# How ionisation and the Bohm speed respond to hot electrons

**Question.** The electrons of a model hydrogen microwave plasma form two Maxwellian populations, a cold one at $T_c$ = 2 V and a hot one at $T_h$ = 10 V. The ionisation threshold $E_{iz}$ = 15 V and the hot fraction $b$ = 0.005 of the bulk electron density are assumed parameters, so the numbers below belong to the model. What are the sign and size of the change in the takeover fraction $b_*$, the ionisation rate coefficient $K$ and the Bohm speed $u_B$ when

- one of $b$, $T_c$, $T_h$, $E_{iz}$ is multiplied by $\lambda$ = 1.1;
- the two populations are given unequal prefactors;
- $b$ is multiplied by $\lambda$ while $T_c$ follows the particle balance?

**The statement annotated.** With equal Arrhenius prefactors, hot electrons take over ionisation when $b$ exceeds

$$b_*=\frac{1}{1+e^{\Delta}}\approx e^{-\Delta},\qquad \Delta=E_{iz}\left(\frac1{T_c}-\frac1{T_h}\right). \tag{1}$$

The Bohm speed is set by a harmonic mean of the temperatures,

$$u_B=\sqrt{\frac{qT_B}{M}},\qquad \frac1{T_B}=\frac{1-b_s}{T_c}+\frac{b_s}{T_h}, \tag{2}$$

where $b_s$ is the hot fraction at the sheath edge.

## Comments on the statement

**On the premises.** Temperatures and energies are in volts; multiplied by the elementary charge $q$ they become energies. The plasma is electropositive and has one species of cold, singly charged ions of mass $M$. Ionisation takes place by single electron impact in a uniform bulk of electron density $n_0$ and gas density $n_g$, at the rate $n_0n_gK$ per unit volume. A population at temperature $T$ has the rate coefficient $K_0e^{-E_{iz}/T}$, with one constant $K_0$ for both. Each population obeys the Boltzmann relation outside the bulk, and the sheath is planar and collisionless. The microwave field enters through $b$, $T_c$ and $T_h$, which are independent parameters until the last change.

**On "take over".** The two populations add their rates:

$$K=K_0\left[(1-b)\,e^{-E_{iz}/T_c}+b\,e^{-E_{iz}/T_h}\right]. \tag{3}$$

Let $f$ be the share of the second term in $K$. Dividing that term by the first gives

$$\frac{f}{1-f}=\frac{b}{1-b}\,e^{\Delta}. \tag{4}$$

Takeover means $f>1/2$, and setting (4) equal to 1 gives (1). In the reference state of the question $\Delta$ = 6, so a hot electron ionises 403 times as often as a cold one, and $f$ = 0.670.

**On the sign $\approx$.** Equation (1) can be written $b_*=(1-b_*)e^{-\Delta}$. Replacing $b_*$ by the exponential therefore drops the factor $1-b_*$, which tends to 1 for large $\Delta$. Here $b_*$ = 0.002473 and $e^{-\Delta}$ = 0.002479.

**On "harmonic mean".** Let ions enter the sheath with speed $u$ and density $n_s$, and let $\psi\ge0$ be the potential drop measured from the edge. Conservation of ion flux and energy, together with the Boltzmann relations, gives

$$n_i=n_s\left(1+\frac{2q\psi}{Mu^2}\right)^{-1/2},\qquad n_e=n_s\left[(1-b_s)e^{-\psi/T_c}+b_se^{-\psi/T_h}\right].$$

To first order in $\psi$, Poisson's equation $\varepsilon_0\psi''=q(n_i-n_e)$ becomes

$$\psi''=\frac{qn_s}{\varepsilon_0}\left(\frac1{T_B}-\frac{q}{Mu^2}\right)\psi .$$

A solution that does not oscillate requires $u^2\ge qT_B/M$. The sheath edge is taken where equality holds, which is (2). The inverse temperatures are averaged because they are the logarithmic slopes of the two electron densities with respect to potential.

**On "at the sheath edge".** The edge lies below the bulk in potential by a drop $\Phi$, which reduces the electron density by the factor

$$h=\frac{n_s}{n_0}=(1-b)e^{-\Phi/T_c}+b\,e^{-\Phi/T_h}. \tag{5}$$

The cold population is thinned more than the hot one, so $b_s>b$. As a further premise, assign to the ions at the edge the energy of a fall from rest through the whole drop, $Mu_B^2/2=q\Phi$. Then

$$\frac{b_s}{1-b_s}=\frac{b}{1-b}\exp\left[\Phi\left(\frac1{T_c}-\frac1{T_h}\right)\right],\qquad 2\Phi=T_B. \tag{6}$$

To count the solutions, regard $T_B$ as a function of $\Phi$ through (2) and the first relation in (6). Its slope is

$$\frac{dT_B}{d\Phi}=T_B^2\,b_s(1-b_s)\left(\frac1{T_c}-\frac1{T_h}\right)^2\le\frac{(T_h-T_c)^2}{4T_cT_h},$$

where the bound follows from the inequality of arithmetic and geometric means applied to the two terms of $1/T_B$. The bound is 0.80 in the reference state and is below 2 in each state for which $u_B$ is calculated here. Hence $T_B-2\Phi$ falls monotonically and has one zero, between $T_c/2$ and $T_h/2$. In the reference state $\Phi$ = 1.006 V and $b_s$ = 0.00746, which is 1.49 times the bulk fraction.

**On the different weights in (2) and (3).** Put $\delta=1-T_c/T_h$. To first order in $b$, the drop in the exponent of (6) takes its value at $b=0$, namely $T_c/2$. Then $b_s=b\,e^{\delta/2}$ and

$$u_B\approx\sqrt{\frac{qT_c}{M}}\left(1+\tfrac12\,b\,\delta\,e^{\delta/2}\right). \tag{7}$$

In the relative increase of $u_B$ the fraction $b$ has the coefficient 0.597; in that of $K$ it has the coefficient $e^\Delta-1$ = 402. At $b=b_*$, equation (3) gives 1.995 times the rate coefficient without hot electrons, while (2) and (6) give a Bohm speed higher by 0.148 %.

The rate coefficient climbs almost in proportion to $b$ once $b$ is well past $b_*$, while the Bohm speed stays nearly flat until the hot electrons make up several percent of the bulk. The figure shows $K$ from (3) and $u_B$ from (2) and (6), each divided by its value without hot electrons, at fixed $T_c$ = 2 V, $T_h$ = 10 V and $E_{iz}$ = 15 V. Even at $b=1$, where $K$ has grown by the factor $e^\Delta$ = 403, $u_B$ has grown only by the factor $\sqrt{T_h/T_c}$ = 2.24.

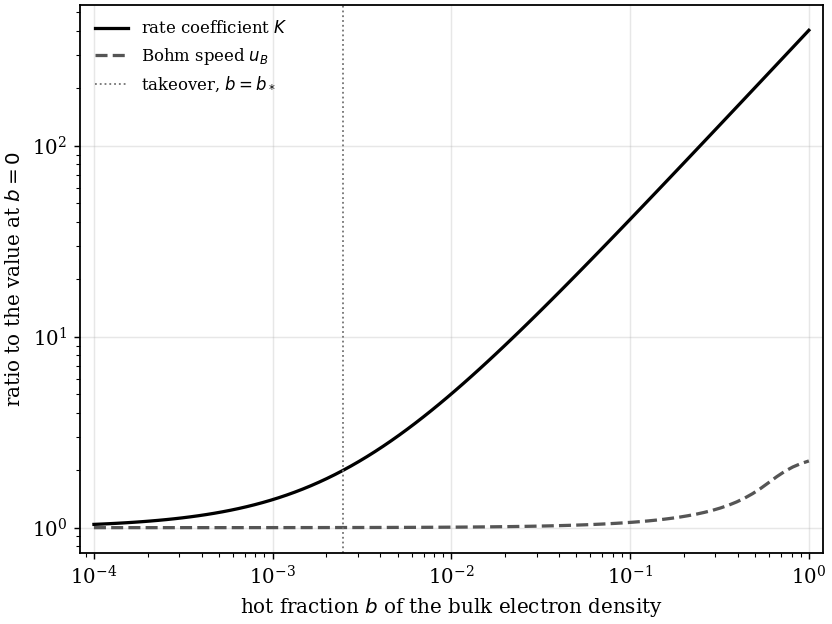

**On making predictions.** Define the sensitivity of a quantity $Y$ to a parameter $x$ as $S_x(Y)=\partial\ln Y/\partial\ln x$. Differentiating (1), (3) and (7) gives the table, whose last column holds to first order in $b$.

| $x$ | $S_x(b_*)$ | $S_x(K)$ | $S_x(u_B)$ |
|---|---|---|---|
| $b$ | $0$ | $(f-b)/(1-b)$ | $\tfrac12 b\delta e^{\delta/2}$ |
| $T_c$ | $(1-b_*)E_{iz}/T_c$ | $(1-f)E_{iz}/T_c$ | $\tfrac12-s$ |
| $T_h$ | $-(1-b_*)E_{iz}/T_h$ | $fE_{iz}/T_h$ | $s$ |
| $E_{iz}$ | $-(1-b_*)\Delta$ | $-(1-f)E_{iz}/T_c-fE_{iz}/T_h$ | $0$ |

Here $s=\tfrac12 b(1-\delta)(1+\delta/2)e^{\delta/2}$. A *prediction* holds $S$ at its reference value, so that $Y$ is multiplied by $\lambda^S$. A *calculation* evaluates (1) and (3) afresh and solves (2) with (6). The constants $K_0$ and $M$ cancel from all relative changes.

## Comments on the changes

### 1. More hot electrons

*Reasoning.* The takeover fraction does not contain $b$ and stays fixed. Replacing cold electrons by hot ones raises $K$, with sensitivity 0.668. It also lowers $1/T_B$ and so raises $u_B$, with sensitivity 0.00298. The predicted rises are 6.57 % for $K$ and 0.028 % for $u_B$.

*Calculation.* $K$ rises by 6.68 % and $u_B$ by 0.030 %. The hot share becomes $f$ = 0.691.

### 2. Warmer cold electrons

*Reasoning.* The cold population ionises faster, so more hot electrons are needed to match it and $b_*$ rises. The sensitivity is 7.48, which predicts a factor of 2.04. The rate coefficient responds through the cold share $1-f$, with sensitivity 2.48, and should rise by 26.6 %. The Bohm speed follows nearly $\sqrt{T_c}$ and should rise by 4.87 %.

*Calculation.* $b_*$ grows by a factor of 1.97 to 0.00488, $K$ rises by 32.3 % and $u_B$ by 4.87 %. The prediction for $K$ falls short because the cold share grows during the step, which lifts the sensitivity to 3.37. The hot share drops to 0.506. By (4), it reaches $1/2$ at

$$T_c=\frac{E_{iz}}{E_{iz}/T_h+\ln[(1-b)/b]},$$

which is 2.208 V. Above this temperature the cold electrons ionise more than the hot ones.

### 3. Hotter hot electrons

*Reasoning.* Each hot electron ionises faster, so $b_*$ falls and $K$ rises. The sensitivity of $b_*$ is smaller in magnitude than in change 2 by the factor $T_h/T_c$ = 5.0. The hot term of $1/T_B$ shrinks and the edge becomes richer in hot electrons; both effects raise $u_B$. The predictions are a fall of 13.3 % in $b_*$, a rise of 10.0 % in $K$ and a rise of 0.010 % in $u_B$.

*Calculation.* $b_*$ falls by 12.7 %, $K$ rises by 9.78 % and $u_B$ by 0.0096 %. Further heating has a bounded effect on $b_*$: as $T_h\to\infty$, $\Delta$ tends to $E_{iz}/T_c$ and $b_*$ tends to 5.53 × 10⁻⁴. With equal prefactors, no increase of $T_h$ lowers $b_*$ from its reference value by more than a factor of 4.47.

### 4. A higher threshold

*Reasoning.* Both populations ionise more slowly, and the cold one loses the larger fraction of its rate. Thus $K$ falls while the hot share grows and $b_*$ falls. The predicted falls are 43.5 % for $b_*$ and 28.2 % for $K$. The threshold appears in neither (2) nor (6), so $u_B$ stays fixed.

*Calculation.* The cold term of (3) is multiplied by 0.472 and the hot term by 0.861. As a result $b_*$ falls by 45.1 %, $K$ falls by 26.8 % and $f$ rises to 0.787.

### 5. Unequal prefactors

Replace the constant $K_0$ by the result of an assumed cross section $\sigma=\sigma_1(\epsilon-E_{iz})$ for electron energies $\epsilon$ above threshold, and zero below. Choose $\sigma_1$ so that the cold population keeps its rate. With the electron mass $m$ and mean speed $\bar v=\sqrt{8qT/\pi m}$, the Maxwellian average is

$$\langle\sigma v\rangle=\frac{\bar v}{T^2}\int_{E_{iz}}^\infty\sigma\,\epsilon\,e^{-\epsilon/T}d\epsilon=\sigma_1\bar v\,e^{-E_{iz}/T}\int_0^\infty z\,(E_{iz}+Tz)\,e^{-z}dz,$$

where $z=(\epsilon-E_{iz})/T$. If $\rho$ is the ratio of the hot prefactor to the cold one, the right side of (4) gains the factor $\rho$, and

$$b_*=\frac1{1+\rho\,e^{\Delta}}.$$

*Reasoning.* The mean speed grows as $\sqrt T$, and the last integral grows with $T$ but less than in proportion. Hence $\rho$ lies between $(T_h/T_c)^{1/2}$ = 2.24 and $(T_h/T_c)^{3/2}$ = 11.2. Since $\rho e^\Delta$ is large, $b_*$ should fall by a factor in about this range, and $K$ should rise. The cross section does not enter $u_B$.

*Calculation.* The integral equals $E_{iz}+2T$, so

$$\rho=\sqrt{\frac{T_h}{T_c}}\;\frac{E_{iz}+2T_h}{E_{iz}+2T_c},$$

which is 4.12. The takeover fraction falls by a factor of 4.11 to 6.01 × 10⁻⁴, and $K$ is multiplied by $1+f(\rho-1)$ = 3.09.

### 6. More hot electrons under particle balance

Return to equal prefactors. Let the reference state be a steady discharge of volume $\mathcal V$ whose ions are lost by flowing to a wall of area $A$. Equating production and loss, $n_0n_gK\mathcal V=n_su_BA$, gives

$$\frac{K}{h\,u_B}=\frac{A}{n_g\mathcal V}. \tag{8}$$

Multiply $b$ by $\lambda$ at fixed $T_h$, gas density and geometry, and let $T_c$ adjust.

*Reasoning.* The added hot electrons raise production, and a change of $T_c$ has to restore (8). For the prediction, keep $b$ in $K$, where it carries the weight $e^\Delta$, and set $b=0$ in the loss term. Then $h=e^{-1/2}$ and $u_B\propto\sqrt{T_c}$, so that $K/\sqrt{T_c}$ is constant and

$$\frac{d\ln T_c}{d\ln b}=-\frac{(f-b)/(1-b)}{(1-f)E_{iz}/T_c-\tfrac12}.$$

The denominator is positive in the reference state, and the derivative is −0.338. The cold population should cool by 3.17 %. Both $u_B$ and $K$ should then fall by 1.60 %, and the sensitivity $S_{T_c}(b_*)$ predicts a fall of 21.4 % in $b_*$.

*Calculation.* Solving (8) with (2), (3), (5) and (6), on the branch that passes through the reference state, gives $T_c$ = 1.92 V, a fall of 3.87 %. The Bohm speed falls by 1.92 %, $K$ by 1.93 % and $b_*$ by 26.0 %. The particle balance thus reverses the signs that change 1 gave for $K$ and $u_B$. It also strengthens the takeover, because $b$ rises while $b_*$ falls: the hot share reaches 0.751, against 0.691 at fixed $T_c$.